# Slow capture in the Debye tail: comments on a three-plane model

**The result.** A filling pulse moves the edge of a depletion region in n-type material towards the metal. Electron traps in the neutral material fill at the rate $c_nN+e_n$. Traps at a distance $y$ inside the depleted zone see the tail density $n(y)$, and a filling front advances through them as

$$y_f(t_p)=L_D\sqrt{2\ln(c_nNt_p)},\qquad c_nNt_p\ge 1,$$

reaching the depth $\lambda$ at $t_p=1/e_n$. Here $N$ is the donor density, $c_n$ the capture coefficient, $e_n$ the emission rate, $t_p$ the pulse length and $L_D$ the Debye length.

**Premises.** The traps are gold acceptors in n-type silicon, modelled as one level that is either empty (neutral) or holds one electron (negative). They are empty before the pulse and too dilute to alter the potential. Electrons take up their Boltzmann distribution at once when the pulse starts. Holes are left out, and the depleted zone is taken as semi-infinite.

## Comment 1: why emission adds to the filling rate

The filled fraction $f$ of the traps at one depth obeys

$$\frac{df}{dt}=c_nn(1-f)-e_nf=c_nn-(c_nn+e_n)f .$$

Both processes multiply $f$ with the same sign, so both speed up the approach to the steady state. With $f(0)=0$,

$$f(t)=\frac{c_nn}{c_nn+e_n}\left[1-\exp\bigl(-(c_nn+e_n)t\bigr)\right].$$

Emission thus raises the rate and lowers the final filling.

## Comment 2: where the Gaussian comes from

Let $y=0$ at the edge and let $y$ grow towards the metal. With the donor charge alone in Poisson's equation, and zero field at the edge, the electron energy rises by $q^2Ny^2/(2\varepsilon)$, where $\varepsilon$ is the permittivity and $q$ the elementary charge. The Boltzmann factor gives

$$n(y)=N\exp\left(-\frac{y^2}{2L_D^2}\right),\qquad L_D=\sqrt{\frac{\varepsilon k_BT}{q^2N}} .$$

The depth $\lambda$ is defined by $c_nn(\lambda)=e_n$. Writing $r=c_nN/e_n$, one finds $\lambda=L_D\sqrt{2\ln r}$. The steady filling is then

$$f_\infty(y)=\frac{1}{1+\exp\left[(y^2-\lambda^2)/(2L_D^2)\right]},$$

which equals one half at $\lambda$ and is smaller beyond it.

## Comment 3: three planes are enough

Put equal numbers of traps on three planes: one at the edge, where $n=N$ as in the neutral material, one at $\lambda/\sqrt2$ and one at $\lambda$. The middle depth is chosen because its capture rate is the geometric mean of the other two.

| Plane | Depth | Capture rate $c_nn$ | Total rate $k_j$ | Final filling $A_j$ |
|---|---|---|---|---|
| 0 | $0$ | $re_n$ | $(r+1)e_n$ | $r/(r+1)$ |
| 1 | $\lambda/\sqrt2$ | $\sqrt r\,e_n$ | $(\sqrt r+1)e_n$ | $\sqrt r/(\sqrt r+1)$ |
| 2 | $\lambda$ | $e_n$ | $2e_n$ | $1/2$ |

Each plane follows $f_j(t)=A_j[1-\exp(-k_jt)]$, which solves the model in closed form.

For numbers, take $N$ = 10¹⁵ cm⁻³, $T$ = 300 K and the static dielectric constant 11.7 of silicon (compiled value, Ioffe Institute, 300 K). The trap parameters are assumed: $c_n$ = 2 × 10⁻⁹ cm³/s and $e_n$ = 100 s⁻¹. All results below that depend on them belong to the model. They give $L_D$ = 129 nm, $r$ = 2.00 × 10⁴ and $\lambda$ = 575 nm.

## Comment 4: what "front" means

The front is the depth at which $c_nn(y_f)t_p=1$. Solving for $y_f$ gives the formula at the top. Apply it at the three times $1/(c_nN)$, $1/\sqrt{c_nNe_n}$ and $1/e_n$:

$$y_f=0,\qquad y_f=\frac{\lambda}{\sqrt2},\qquad y_f=\lambda .$$

The front meets the three planes one after another, with no approximation in the positions.

| Pulse length (ns) | Front (nm) | $f_0$ | $f_1$ | $f_2$ |
|---|---|---|---|---|
| 500 | 0 | 0.632 | 0.00705 | 5.00 × 10⁻⁵ |
| 7.07 × 10⁴ | 407 | 1.00 | 0.630 | 0.00702 |
| 1.00 × 10⁷ | 575 | 1.00 | 0.993 | 0.432 |

The diagonal entries are the fillings at the front. Setting $c_nn=1/t_p$ in the solution of Comment 1 gives their general form,

$$f(y_f)=\frac{1-\exp[-(1+\theta)]}{1+\theta},\qquad \theta=e_nt_p .$$

This is the mean of $\exp[-(1+\theta)s]$ over $0\le s\le1$, so it falls as $\theta$ grows. It starts from 0.632 at $\theta\to0$ and has dropped to 0.432 at $\theta=1$.

## Comment 5: why the advance is slow, and why it ends

Differentiating $y_f^2=2L_D^2\ln(c_nNt_p)$ gives

$$\frac{dy_f}{dt_p}=\frac{L_D^2}{y_ft_p}.$$

Each tenfold increase in pulse length adds the same amount, $2L_D^2\ln10$, to $y_f^2$.

The logarithm itself has no upper bound. The end of the advance comes from emission: beyond $\lambda$ the steady filling is below one half, however long the pulse. The time $1/e_n$ marks the arrival of the formula's front at $\lambda$. The traps there still approach their final filling at the rate $2e_n$.

## Comment 6: from three planes to a continuous tail

For a uniform trap density, the filled traps in the tail equal those in a completely filled layer of width

$$W(t_p)=\int_0^\infty f(y,t_p)\,dy .$$

At the three times above, $W$ is 117 nm, 427 nm and 567 nm. At the second and third times it agrees with $y_f$ to within a tenth. At the first time the front is still at the edge, although $W$ is already positive, because the filling profile has no sharp step.

The filled region reaches deeper with each longer pulse, but its boundary stays gradual, and beyond $\lambda$ even the steady filling falls away. The curves show $f(y,t_p)$ at the three times and the steady filling $f_\infty(y)$, for $N$ = 10¹⁵ cm⁻³, $T$ = 300 K, $c_n$ = 2 × 10⁻⁹ cm³/s and $e_n$ = 100 s⁻¹. The vertical lines mark the front at the second and third times; at the first it is at $y=0$.

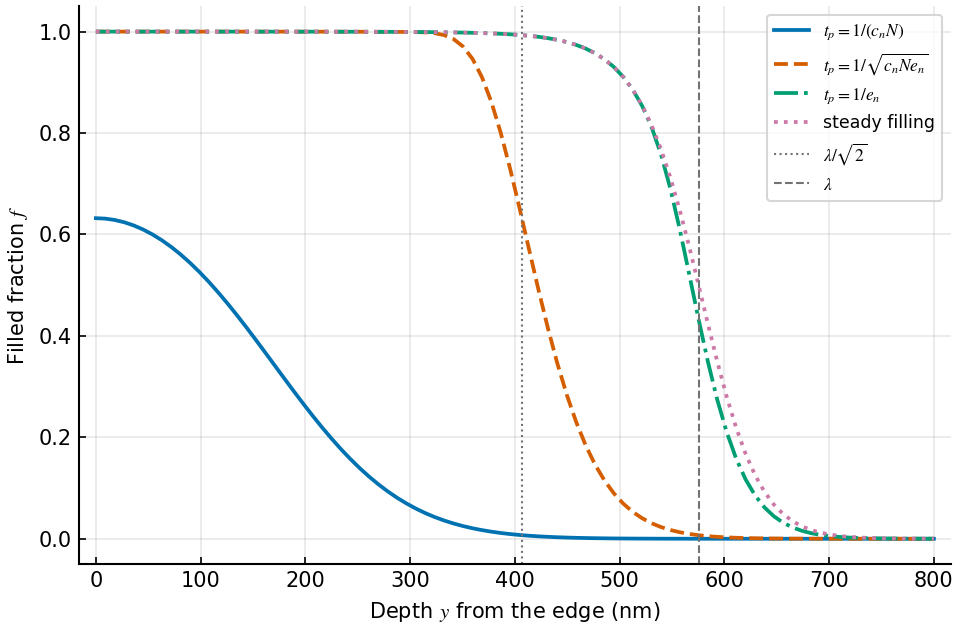

## Comment 7: why the signal is non-exponential

Let the signal be the sum $S=f_0+f_1+f_2$ at the end of the pulse. The part still missing is

$$D(t_p)=S(\infty)-S(t_p)=\sum_jA_j\exp(-k_jt_p).$$

A single exponential would have a constant slope of $\ln D$. Here

$$DD''-D'^2=\sum_{i<j}A_iA_j(k_i-k_j)^2\exp[-(k_i+k_j)t_p]>0 .$$

The left side is $D^2(\ln D)''$, so the slope changes at every pulse length. Different positive weights for the planes multiply the $A_j$ and leave the sign unchanged.

The initial decay rate of $D$ is

$$k_{\rm app}=\frac{\sum_jA_jk_j}{\sum_jA_j}=\frac{c_nN+\sqrt{c_nNe_n}+e_n}{A_0+A_1+A_2},$$

or 8.08 × 10⁵ s⁻¹, against 2.00 × 10⁶ s⁻¹ for the neutral material. Normalising by a plateau that contains the slow planes therefore makes the apparent rate less than half the true one in this model. At long times the decay rate tends to the smallest of the three, $2e_n$ = 200 s⁻¹.

## Comment 8: what a short nanosecond pulse sees

For $c_nNt_p<1$ the front formula has no real value. A pulse of 50 ns is such a case in the model, with $c_nNt_p$ = 0.100. It fills a fraction 0.0952 of the traps on plane 0 and 7.07 × 10⁻⁴ on plane 1.

To first order in $t_p$, the filling is $f=c_nn(y)t_p$ at every depth. Integrating over the continuous tail gives

$$W=c_nNt_p\,L_D\sqrt{\frac{\pi}{2}} .$$

To this order the tail acts as an extra layer of neutral material with the fixed width $L_D\sqrt{\pi/2}$ = 162 nm. The emission rate does not enter, and the signal is linear in $t_p$. The logarithmic advance begins once $t_p$ exceeds $1/(c_nN)$ = 500 ns.